# Solution key: dipole term and layer correction for a water film on rutile TiO₂(110)

## Question

A water film covers a rutile TiO₂(110) slab. The model has fixed point charges $q_i$ at $(\boldsymbol\rho_i, z_i)$. The slab is periodic in $x$ and $y$, with vacuum above and below. A three-dimensional Ewald sum repeats it along $z$ as well, with period $L_z$. One configuration is frozen, and its coordinates stay the same in every cell considered.

**Conventions.** SI units are used. The lateral cell is a rectangle of area $A=L_xL_y$, and $V=AL_z$. The slab lies unbroken in an interval of length $d<L_z$, so no $z_i$ is wrapped across the gap. The dipole moment along the normal is $M_z=\sum_i q_iz_i$, and the total charge is $Q=\sum_i q_i$.

- $E_{3D}$ is the Ewald energy without the term $\mathbf G=0$. This is the conducting ("tin-foil") boundary condition; for $Q\neq0$ it includes a uniform neutralising background.
- $E_{2D}$ is the energy of the single slab, periodic in $x$ and $y$ alone.

**Data.** The surface cell has edges $c$ along [001] and $\sqrt2\,a$ along [1̄10]. With the compiled values $a$ = 4.59308 Å and $c$ = 2.95889 Å (295 K, Burdett 1987), a 6 × 3 supercell has

- $L_x=6c$ = 17.75 Å and $L_y=3\sqrt2\,a$ = 19.49 Å;
- $A$ = 346.0 Å².

The cell height is $L_z$ = 120 Å. The configuration is described by three assumed parameters: thickness $d$ = 30 Å, dipole moment $M_z$ = 10 $e$ Å, and sum of absolute charges $S=\sum_i|q_i|$ = 1000 $e$. The slab is neutral in parts (a) and (b).

**Tasks.**

(a) Find $\Delta=E_{2D}-E_{3D}$. [8 marks]

(b) Find the cell height at which the uncorrected $E_{3D}$ differs from $E_{2D}$ by 1 meV. [2 marks]

(c) Extend the correction to a net charge $Q$. [4 marks]

## An attempt that is WRONG

*Everything in this section belongs to the faulty attempt. Its answers earn no marks.*

**W1.** Each periodic image is a neutral layer. A lateral Fourier component of its potential with wave vector $\mathbf k\neq0$ decays outside the layer as $e^{-k|z|}$.

**W2.** The smallest nonzero wave number is $k_0=2\pi/L_y$. The vacuum gap therefore damps every part of $\Delta$, the dipole term included, by at least $e^{-k_0(L_z-d)}$.

**W3.** Without a gap the dipole term would be $M_z^2/(2\varepsilon_0Ad)$. With the gap,

$$\Delta\approx\frac{M_z^2}{2\varepsilon_0Ad}\,e^{-k_0(L_z-d)} .$$

**Wrong answer to (a):** $\Delta$ = 2.2 × 10⁻¹³ eV, so $E_{3D}$ is reported as the slab energy without correction.

**Wrong answer to (b):** setting the expression in W3 equal to 1 meV, with $L_z$ as the unknown, gives $L_z$ = 51.0 Å.

## The symptom

Repeat the Ewald calculation with the same coordinates in taller cells. If W2 were right, the energy would settle exponentially. A cell with two charges shows what happens.

Take a square lateral cell of edge $L$, with $-q$ at the origin and $+q$ at height $L$ directly above it. Replace each point charge by a Gaussian with assumed standard deviation $\sigma$ = 0.2 $L$. Its Fourier sum then converges without a real-space part:

$$E_{3D}=\frac{1}{2\varepsilon_0V}\sum_{\mathbf G\neq0}\frac{e^{-\sigma^2G^2}}{G^2}\Big|\sum_iq_ie^{i\mathbf G\cdot\mathbf r_i}\Big|^2 .$$

The Gaussian self-energies are contained in this sum. They do not depend on $L_z$ and cancel in differences. In units of $q^2/(4\pi\varepsilon_0L)$ the sum gives:

| $L_z$ | $E_{3D}$ | rise from the row above | damping factor of W2 |
|---|---|---|---|
| $3L$ | 3.10037 | – | 3.5 × 10⁻⁶ |
| $6L$ | 4.14758 | 1.04721 | 2.3 × 10⁻¹⁴ |
| $12L$ | 4.67118 | 0.52360 | 9.6 × 10⁻³¹ |

The second rise is half the first, to within one part in ten thousand. A remainder proportional to $1/L_z$ behaves in this way, because $1/L_z-1/(2L_z)$ halves when $L_z$ doubles. An exponential remainder would make the second rise smaller by many powers of ten.

## The faulty line

The fault is in **W2**. Line W1 concerns $\mathbf k\neq0$, and W2 carries its conclusion over to $\mathbf k=0$. At $\mathbf k=0$ the decay rate is zero, and $e^{-k|z|}$ gives no damping.

The laterally averaged potential of one neutral slab is $+M_z/(2\varepsilon_0A)$ above it and $-M_z/(2\varepsilon_0A)$ below it. The step between the two sides is $M_z/(\varepsilon_0A)$, whatever the width of the gap. In the Ewald cell the potential must return to its value after one period $L_z$. A uniform field

$$\mathcal E_z=\frac{M_z/(\varepsilon_0A)}{L_z}=\frac{M_z}{\varepsilon_0V}$$

cancels the step. A larger gap spreads the same step over a longer distance, so the field falls as $1/L_z$.

## Mended derivation

### Step 1: pair functions

Write either energy as $\tfrac12\sum_{ij}q_iq_j\psi(\mathbf r_{ij})$, with the bare Coulomb interaction of each charge with itself removed for $i=j$. The same term is removed in both energies. The difference $\psi_{3D}-\psi_{2D}$ is smooth at $\mathbf r=0$, so it is summed over all pairs, including $i=j$.

With $g_n=2\pi n/L_z$ and lateral vectors $\mathbf k=2\pi(m/L_x,\,n'/L_y)$, where $m$ and $n'$ are integers,

$$\psi_{3D}=\frac{1}{\varepsilon_0V}\sum_{(\mathbf k,n)\neq0}\frac{e^{i\mathbf k\cdot\boldsymbol\rho+ig_nz}}{k^2+g_n^2},$$

$$\psi_{2D}=\frac{1}{2\varepsilon_0A}\Big[\sum_{\mathbf k\neq0}\frac{e^{i\mathbf k\cdot\boldsymbol\rho-k|z|}}{k}-|z|\Big].$$

The term $-|z|$ is the potential of a uniformly charged plane, with its additive constant set to zero. For a neutral slab this constant drops out.

### Step 2: the part with $\mathbf k\neq0$

Poisson summation turns the sum over $g_n$ into a sum over image layers:

$$\frac1{L_z}\sum_n\frac{e^{ig_nz}}{k^2+g_n^2}=\frac1{2k}\sum_ne^{-k|z+nL_z|}.$$

For $|z|<L_z$ the layers with $n\neq0$ form two geometric series, whose total is

$$\frac{\left(e^{kz}+e^{-kz}\right)e^{-kL_z}}{1-e^{-kL_z}}=\frac{2\cosh kz}{e^{kL_z}-1}.$$

The layer $n=0$ is the two-dimensional term. The contribution of $\mathbf k\neq0$ to $E_{3D}-E_{2D}$ is therefore

$$E_{\rm lay}=\frac{1}{2\varepsilon_0A}\sum_{\mathbf k\neq0}\sum_{ij}q_iq_j\frac{\cos(\mathbf k\cdot\boldsymbol\rho_{ij})\cosh(kz_{ij})}{k\,(e^{kL_z}-1)} .$$

The factor $\tfrac12$ of the pair sum has cancelled the 2 in front of the hyperbolic cosine.

### Step 3: the part with $\mathbf k=0$

This is the part that W2 lost. For $|z|\le L_z$ the Fourier series of the second Bernoulli polynomial gives

$$\frac1{\varepsilon_0V}\sum_{n\neq0}\frac{e^{ig_nz}}{g_n^2}=\frac1{2\varepsilon_0V}\Big(z^2-L_z|z|+\frac{L_z^2}6\Big).$$

The two-dimensional term is $-|z|/(2\varepsilon_0A)=-L_z|z|/(2\varepsilon_0V)$. Subtracting it removes the terms in $|z|$ and leaves

$$\psi_{3D}-\psi_{2D}\Big|_{\mathbf k=0}=\frac1{2\varepsilon_0V}\Big(z^2+\frac{L_z^2}6\Big).$$

Now use

$$\tfrac12\sum_{ij}q_iq_j(z_i-z_j)^2=Q\sum_iq_iz_i^2-M_z^2 .$$

For $Q=0$ the contribution to $E_{3D}-E_{2D}$ is $-M_z^2/(2\varepsilon_0V)$.

### Step 4: result for the neutral slab

$$\boxed{E_{2D}=E_{3D}+\frac{M_z^2}{2\varepsilon_0V}-E_{\rm lay}}$$

The second term is the Yeh–Berkowitz dipole term. Subtracting $E_{\rm lay}$ as well is the electrostatic layer correction. In Gaussian units $1/(2\varepsilon_0)$ becomes $2\pi$.

The derivative of the dipole term with respect to $z_i$ gives the force that must accompany it:

$$F_{i,z}=-\frac{q_iM_z}{\varepsilon_0V}.$$

It cancels the force of the uniform field identified above.

For computation, define $C_\pm(\mathbf k)=\sum_iq_ie^{i\mathbf k\cdot\boldsymbol\rho_i\pm kz_i}$. The double sum over charges then factorises:

$$\sum_{ij}q_iq_j\cos(\mathbf k\cdot\boldsymbol\rho_{ij})\cosh(kz_{ij})=\mathrm{Re}\,[C_+C_-^*].$$

The work for each $\mathbf k$ is thus proportional to the number of charges.

### Step 5: what the gap does remove

Since $|\cos|\le1$ and $|z_{ij}|\le d$,

$$|E_{\rm lay}|\le\frac{S^2}{2\varepsilon_0A}\sum_{\mathbf k\neq0}\frac{\cosh kd}{k\,(e^{kL_z}-1)} .$$

From $\cosh kd\le e^{kd}$, each summand is at most $e^{-k(L_z-d)}/[k(1-e^{-kL_z})]$. The slowest decay comes from the smallest $k$, which belongs to the larger lateral edge, here $L_y$. The exponential $e^{-2\pi(L_z-d)/L_y}$ of the attempt therefore belongs to $E_{\rm lay}$, and the dipole term has no such factor.

Step 5 is illustrated here for the film on TiO₂(110), with the bound on $|E_{\rm lay}|$ and the dipole term plotted against $L_z$ at fixed lateral cell, $d$ = 30 Å, $M_z$ = 10 $e$ Å and $S$ = 1000 $e$. The bound lies above the dipole term in the shortest cells and falls by many powers of ten as the gap widens, while the dipole term decreases only as $1/L_z$.

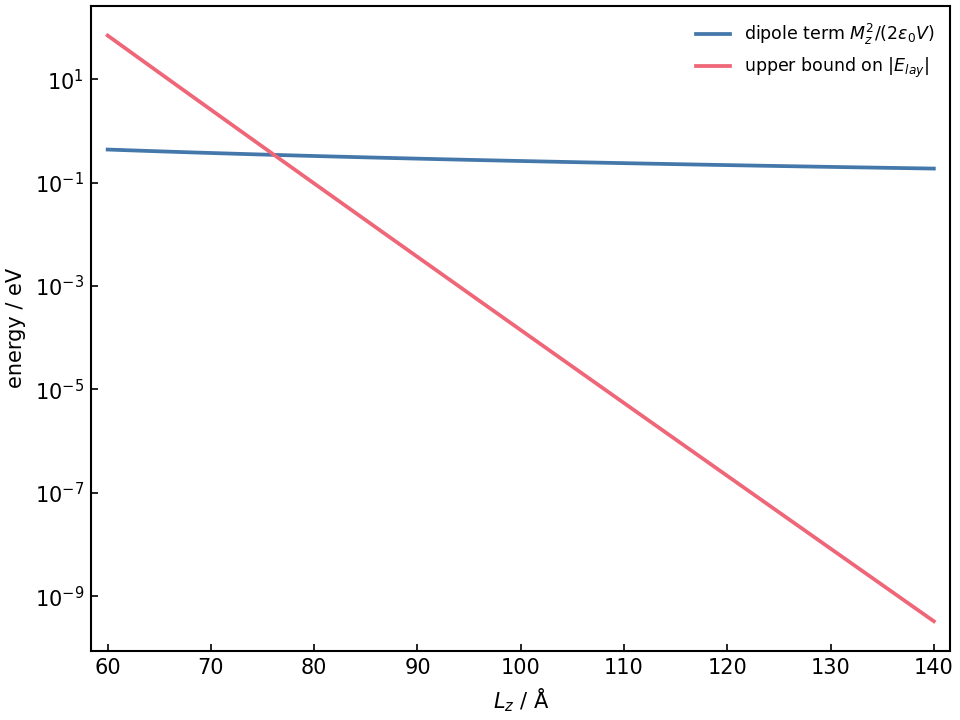

### Check on the two-charge cell

In the reduced units of the table, the boxed formula predicts a first rise of $2\pi(1/3-1/6)$ plus the change in $E_{\rm lay}$. This is 1.047212. The direct Fourier sum gives 1.047212.

## Answers and size of the error

**(a)** For the film on TiO₂(110) with the assumed dipole moment,

$$\frac{M_z^2}{2\varepsilon_0AL_z}$$

is 0.218 eV. The bound of Step 5 evaluates to 2.1 × 10⁻⁷ eV, which is less than one part in $10^5$ of the dipole term. Hence

**$\Delta$ = 0.218 eV.**

The attempt reported 2.2 × 10⁻¹³ eV, so its error is the whole dipole term. At 300 K this equals 8.43 $k_BT$. The uncorrected Ewald energy is too low by this amount, and its charges feel a spurious field $M_z/(\varepsilon_0V)$ of 0.436 V/nm.

For the same frozen configuration in taller cells:

| $L_z$ / Å | dipole term / eV | $e^{-k_0(L_z-d)}$ |
|---|---|---|
| 120 | 0.218 | 2.5 × 10⁻¹³ |
| 240 | 0.109 | 3.9 × 10⁻³⁰ |
| 480 | 0.0545 | 9.7 × 10⁻⁶⁴ |

Doubling the height from 120 Å raises $E_{3D}$ by 0.109 eV. This is the symptom of the two-charge cell, at the scale of the film.

**(b)** Every summand in the bound of Step 5 decreases as $L_z$ grows, so the dipole term sets the height:

$$L_z=\frac{M_z^2}{2\varepsilon_0A\tau},\qquad \tau=\text{tolerance}.$$

For $\tau$ = 1 meV this gives **$L_z$ = 2.62 µm**, in place of the attempt's 51.0 Å. Adding the dipole term at $L_z$ = 120 Å makes this height unnecessary.

**(c)** For $Q\neq0$, Step 3 keeps all its terms:

$$E_{2D}=E_{3D}+\frac1{2\varepsilon_0V}\Big[M_z^2-Q\sum_iq_iz_i^2-\frac{Q^2L_z^2}{12}\Big]-E_{\rm lay}.$$

This refers to the zero of potential fixed in Step 1. Shifting the origin of $z$ by $s$ changes $M_z^2$ and $Q\sum_iq_iz_i^2$ by the same amount, $2sQM_z+s^2Q^2$, so the bracket is unchanged.

The last term in the bracket contributes $-Q^2L_z/(24\varepsilon_0A)$, whose magnitude grows in proportion to $L_z$. For $Q=e$ in the cell of part (a) it is −2.62 eV. For a charged slab, a larger gap thus increases this part of the correction.

## Marking

- (a) Separating $\mathbf k=0$ from $\mathbf k\neq0$: 3 marks. Dipole term with correct sign and factor: 3 marks. Bound on $E_{\rm lay}$ and numerical value: 2 marks.
- (b) Height from the $1/L_z$ law: 2 marks.
- (c) Both charge terms: 3 marks. Independence of the origin: 1 mark.